# Appendix: Limits and scaling of the intrinsic-layer resistance of a p-i-n diode

## 1. Premises and the closed form

The intrinsic layer occupies $-W/2\le x\le W/2$, with the p⁺ region at the left and the n⁺ region at the right. Current is positive towards $+x$. The premises are:

- one-dimensional flow through an area $A$, with current $I=JA$;
- high injection and neutrality, $n=p$;
- equal mobilities $\mu$ and the Einstein relation $D=\mu V_T$, where $V_T=kT/q$;
- a constant lifetime $\tau$ in the layer and no recombination outside it;
- a signal so fast that the carrier density keeps its steady profile, yet slow enough to leave displacement current out.

Sections 6 and 7 relax the premises on injection level, end recombination and frequency. The resistance $R$ is that of the layer alone; the voltages of the two end junctions are not included.

The two current densities are

$$J_n=q\mu nE+qDn',\qquad J_p=q\mu nE-qDn' .$$

Their sum is $J=2q\mu nE$. Equal diffusion coefficients make the ambipolar coefficient equal to $D$, so the steady density obeys $n''=n/L^2$ with $L=\sqrt{D\tau}$. Without recombination in the end regions, $J_n(-W/2)=0$ and $J_p(W/2)=0$. Hence $n'(\pm W/2)=\pm J/(2qD)$, and with $u=W/(2L)$

$$n(x)=\frac{JL}{2qD}\,\frac{\cosh(x/L)}{\sinh u}.$$

The fast signal sees the local conductivity $2q\mu n$. Integrating its inverse gives

$$R=\int_{-W/2}^{W/2}\frac{dx}{2q\mu nA}=\frac{V_T\sinh u}{I}\int_{-u}^{u}\frac{dy}{\cosh y}.$$

Define $g(u)=\arctan(\sinh u)$. Since $g'(u)=1/\cosh u$ and $g(0)=0$, the last integral is $2g(u)$, and

$$\boxed{R=\frac{2kT}{qI}\,F(u),\qquad F(u)=\sinh u\,\arctan(\sinh u)}$$

## 2. Dimensional analysis

The steady equations contain the density only as $qn$. They are linear in $qn$ and $J$ together: multiplying both by the same factor leaves $E=J/(2q\mu n)$ unchanged. The steady layer voltage $V_i=\int E\,dx=IR$ therefore depends on neither current nor area.

What remains is a relation between $V_i$, $V_T$, $W$, $\mu$ and $\tau$. Voltage, length and time are three independent dimensions, so two dimensionless groups suffice:

$$\frac{V_i}{V_T}=\Phi\!\left(\frac{W^2}{\mu V_T\tau}\right),\qquad \frac{W^2}{\mu V_T\tau}=4u^2 .$$

The closed form supplies $\Phi=2F(u)$. If $V_T$ is to drop out of $V_i$, then $\Phi$ must be proportional to its argument, which requires $V_i\propto W^2/(\mu\tau)$. Section 3 shows that this happens at small $u$ and fixes the factor.

## 3. Thin layer or long lifetime: small $u$

The two factors of $F$ have the series

$$\sinh u=u+\frac{u^3}{6}+\frac{u^5}{120}+\frac{u^7}{5040}+\dots,$$

$$g(u)=u-\frac{u^3}{6}+\frac{u^5}{24}-\frac{61u^7}{5040}+\dots$$

The terms in $u^4$ cancel in the product, which leaves

$$F(u)=u^2\left(1+\frac{u^4}{45}-\frac{2u^6}{315}+\dots\right).$$

With $u^2=W^2/(4\mu V_T\tau)$ the leading term is the charge-control resistance

$$R_{cc}=\frac{W^2}{2\mu I\tau}.$$

The cancellation has a simple origin. Let angle brackets denote an average over the layer. The stored charge fixes $\langle n\rangle=J\tau/(qW)$ for every $u$, whereas $R$ is proportional to $\langle 1/n\rangle$. Thus

$$\frac{R}{R_{cc}}=\langle n\rangle\left\langle\frac1n\right\rangle=\frac{F(u)}{u^2}.$$

A small departure $\delta=n/\langle n\rangle-1$ has zero average, so it raises this ratio by $\langle\delta^2\rangle$ to leading order. Here $\delta\approx y^2/2-u^2/6$ with $y=x/L$, and its mean square is $u^4/45$. The density variation is of order $u^2$; its effect on the resistance is of order $u^4$.

The same ratio can be written over two independent positions $t$ and $t'$, each uniform on $[0,1]$:

$$\frac{F(u)}{u^2}=\int_0^1\!\!\int_0^1\cosh(\ln r)\,dt\,dt',\qquad r=\frac{\cosh(ut)}{\cosh(ut')} .$$

For $t>t'$ the derivative of $\ln r$ with respect to $u$ is $t\tanh(ut)-t'\tanh(ut')>0$, and exchanging the positions reverses the sign of $\ln r$. The ratio $R/R_{cc}$ therefore rises steadily with $u$ from its limit 1. Charge control gives a lower bound on $R$ under the stated premises.

## 4. Thick layer or short lifetime: large $u$

For positive $u$, $g(u)=\pi/2-2\arctan(e^{-u})$. Expanding in $e^{-u}$ gives

$$F(u)=\frac{\pi}{4}e^{u}-1-\frac{\pi}{4}e^{-u}+\frac43e^{-2u}+\dots$$

and hence

$$R\to\frac{\pi kT}{2qI}\,e^{W/(2L)} .$$

The leading relative correction is $-(4/\pi)e^{-u}$. The exponential comes from the centre of the layer, where the density is smaller than at the ends by the factor $1/\cosh u$. The resistance integral converges within a few diffusion lengths of that centre, so a further increase of $W$ acts through the central density.

## 5. Crossovers and local exponents

The bare asymptotes $u^2$ and $(\pi/4)e^u$ never meet. The largest value of $u^2e^{-u}$ is $4/e^2$, reached at $u=2$, and this lies below $\pi/4$. A crossover can instead be defined through the corrections.

One definition compares $u^2$ with the two-term form $(\pi/4)e^u-1$. Between $u=1$ and $u=2$ there is a point where $F$ lies midway between them, so that both miss by the same amount. It is $u_\times=$ 1.41, where each misses $F$ by 5.44 percent.

A second definition uses the steadily rising ratio $R/R_{cc}$. It exceeds 1 by one tenth at $u=$ 1.66 and reaches 2 at $u=$ 3.46.

The scaled resistance $F=qIR/(2kT)$ is plotted on a logarithmic scale against $u$, the only parameter it depends on, together with the two bare asymptotes. The closed form follows charge control at small $u$, then rises above it and approaches the thick-layer exponential from below. The vertical lines mark the two values of $u$ from the second definition, between which the closed form and charge control visibly separate.

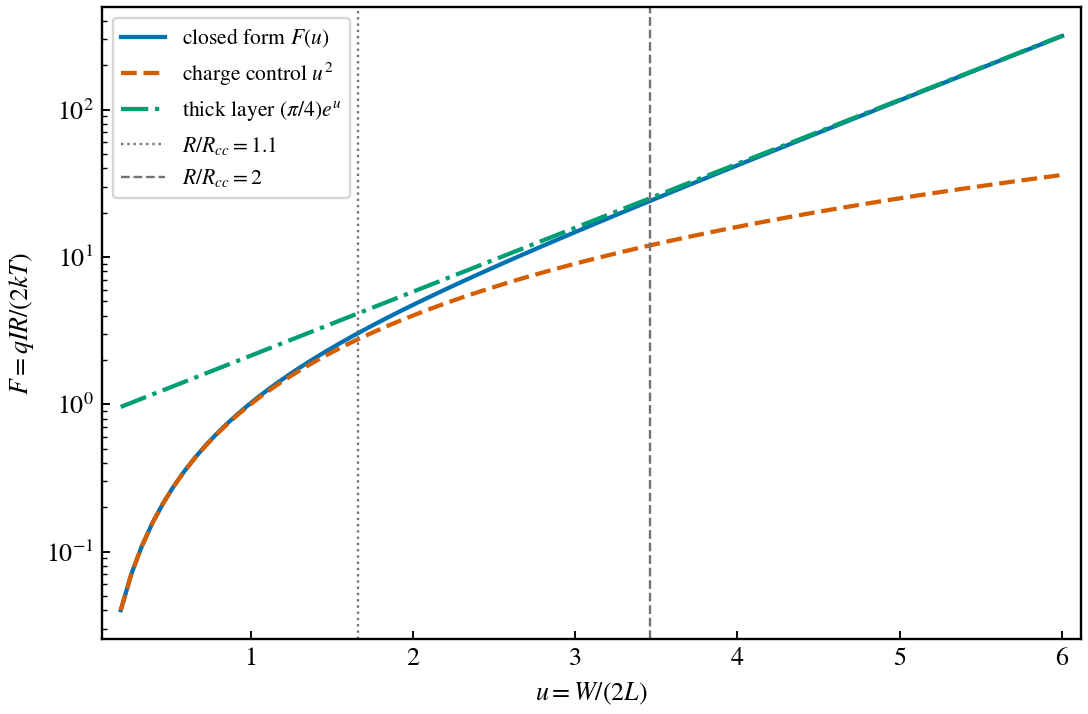

The local exponent

$$p(u)=\frac{d\ln F}{d\ln u}=u\coth u+\frac{u}{g(u)\cosh u}$$

measures sensitivity to each parameter. Its limits are $p=2+4u^4/45+\dots$ for small $u$ and $p=u+(4/\pi)ue^{-u}+\dots$ for large $u$. From $R=2V_TF/I$ and $u\propto W(\mu T\tau)^{-1/2}$ follow the exponents below, each with the other listed parameters held fixed.

| Parameter | Exponent of $R$ | Small $u$ | Large $u$ |
|---|---|---|---|
| $W$ | $p$ | $2$ | $u$ |
| $\tau$ | $-p/2$ | $-1$ | $-u/2$ |
| $\mu$ | $-p/2$ | $-1$ | $-u/2$ |
| $T$ | $1-p/2$ | $-2u^4/45$ | $1-u/2$ |
| $I$ | $-1$ | $-1$ | $-1$ |

### Numbers for the silicon setting

The layer has $W=$ 250 µm and $\tau=$ 5 µs, at 300 K and a bias current of 10 mA. The common mobility is an assumed 700 cm²/(V s). The resulting resistances belong to this model diode.

The diffusion coefficient is 18.1 cm²/s, the diffusion length 95.1 µm, and $u=$ 1.31. The layer thus lies below the midway crossover $u_\times$. The closed form gives $R=$ 9.33 Ω and charge control gives 8.93 Ω, a ratio of 1.045. The local exponent is $p=$ 2.15.

At this lifetime the one-tenth excess occurs at a width of 317 µm, and the factor 2 at 658 µm. At the given width, the one-tenth excess occurs at a lifetime of 3.12 µs. Changing the width alone gives:

| $W$ (µm) | $u$ | $R$ (Ω) | $R/R_{cc}$ | $[(\pi/4)e^u-1]/F$ |
|---|---|---|---|---|
| 125 | 0.657 | 2.24 | 1.00 | 1.19 |
| 250 | 1.31 | 9.33 | 1.05 | 1.07 |
| 500 | 2.63 | 50.8 | 1.42 | 1.01 |
| 1000 | 5.26 | 774 | 5.42 | 1.00 |

## 6. Small and large current

The law $R\propto1/I$ rests on high injection and on ideal end regions. Each premise sets a current scale.

**Small current.** Let the layer have a uniform donor density $N$, so that $n=p+N$, with the equilibrium hole density left out. Put $S=n+p$. Then $J=q\mu SE$ and

$$J_p=\frac J2-\frac{NJ}{2S}-qDp' .$$

Let $n_0(x)$ be the profile of Section 1. To first order in $N$, hole continuity and the end conditions read

$$D\,\delta p''-\frac{\delta p}{\tau}=\frac{JN}{4q}\frac{n_0'}{n_0^2},\qquad \delta p'(\pm W/2)=-\frac{NJ}{4qD\,n_0(W/2)} .$$

The source is odd in $x$ and the end slopes are equal, so $\delta p$ is odd. Its contribution to $\int\delta p\,n_0^{-2}dx$ vanishes, and the term $N$ in $S=2n_0+2\delta p+N$ gives

$$R=\frac{2V_TF}{I}\left[1-\frac{I_N}{2I}\frac{\tanh u}{g(u)}+\dots\right],\qquad I_N=\frac{qAWN}{\tau}\frac{\sinh u}{u}.$$

At $I=I_N$ the central density $n_0(0)$ equals $N$. In the opposite limit the relation $\int p\,dx=J\tau/q$ forces the injected charge to zero, and $R\to W/(q\mu NA)$.

**Large current.** Let each end region recombine minority carriers at the rate $hn_e^2$ per area, where $n_e$ is the layer density at that end. For $N=0$ the end slopes become $\pm(J-2qhn_e^2)/(2qD)$. The profile keeps its shape and is divided by a factor $\rho$, while $R$ is multiplied by $\rho$. The end condition reduces to $\rho^2-\rho-I/I_h=0$, so that

$$\rho=\frac{1+\sqrt{1+4I/I_h}}2,\qquad I_h=\frac{2qDA}{h\tau}\tanh^2u .$$

For $I\ll I_h$, $\rho=1+I/I_h+\dots$. For $I\gg I_h$, $\rho=\sqrt{I/I_h}+1/2+\dots$, and $R$ falls as $I^{-1/2}$. The two leading forms meet at $I=I_h$.

To first order the two corrections add. They cancel at

$$I_*=\sqrt{\frac{I_NI_h\tanh u}{2g(u)}} .$$

**Numbers.** The model now needs three more assumed parameters: $A=$ 0.01 cm², $N=$ 1 × 10¹³ cm⁻³ and $h=$ 1 × 10⁻¹⁴ cm⁴/s. They give $I_N=$ 0.105 mA, $I_h=$ 868 mA and $I_*=$ 6.15 mA. At the bias current, the doping correction is −0.435 percent and the end-region correction is 1.14 percent. The low-current limit of the resistance is 2230 Ω.

## 7. Low and high frequency

The time factor is $e^{i\omega t}$, and $Z$ is the small-signal impedance of the layer. The premises of Section 1 hold again except for those on frequency.

**Carriers that follow the signal.** A small alternating current changes the density by $\delta n$, which obeys the diffusion equation with $L$ replaced by $L/s$, where $s=\sqrt{1+i\omega\tau}$. Linearizing $E=J/(2q\mu n)$ and integrating gives

$$Z=\frac{2V_T}{I}\,[F(u)-G(s)],\qquad G(s)=\frac{\sinh^2u}{s\sinh(su)}\int_0^u\frac{\cosh(sy)}{\cosh^2y}\,dy .$$

At zero frequency $G(1)=F$, so $Z=0$. This agrees with Section 2, where the steady layer voltage does not depend on current.

For small $\omega\tau$, $s-1\approx i\omega\tau/2$. At $s=1$ the prefactor has logarithmic derivative $-(1+u\coth u)$, and the derivative of the integral is $g(u)-u/\cosh u$. Together they give $G'(1)=-uF'(u)=-pF$, hence

$$Z\approx\frac{i\omega\tau\,p(u)}2\,R .$$

For large $\omega\tau$, one integration by parts gives $G=\tanh^2u/s^2+O(s^{-3})$, hence

$$Z\approx R+\frac{2V_T}{I}\,\frac{i\tanh^2u}{\omega\tau}.$$

The magnitude of the low-frequency form equals $R$ at $\omega=2/(p\tau)$. This marks the lower crossover.

**Displacement current.** With a frozen profile, the local conductivity is replaced by $\sigma+i\omega\varepsilon$. Let $\sigma_c=2q\mu n_0(0)$ be the central conductivity and $\theta=\omega\varepsilon/\sigma_c$. Then

$$Z=\frac{2V_T\sinh u}{I}\int_0^u\frac{dy}{\cosh y+i\theta}.$$

For small $\theta$ the expansion of the integrand gives

$$Z=\frac{2V_T\sinh u}{I}\left[g-i\theta\tanh u-\frac{\theta^2}{2}\left(g+\frac{\tanh u}{\cosh u}\right)+\dots\right].$$

For $\omega\varepsilon$ large against $\sigma$ throughout the layer,

$$Z\to\frac{W}{i\omega\varepsilon A}+\frac{2\mu I\tau}{(\omega\varepsilon A)^2} .$$

The upper crossover is set at $\theta=1$, or $\omega=\sigma_c/\varepsilon$.

**Change of sign of the reactance.** Between the two crossovers the first-order reactances add, with products of the two corrections dropped. The carrier term is inductive and the displacement term capacitive. They cancel at

$$\omega_0=\sqrt{\frac{\sigma_c}{\varepsilon\tau\cosh u}} .$$

**Numbers.** The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute). For the model diode the lower crossover lies at 29.6 kHz, the sign change at 22.9 MHz and the upper crossover at 32.7 GHz. At a signal frequency of 1 GHz, $\theta=$ 0.0305, and displacement current lowers the real part of $Z$ by 0.0660 percent to leading order.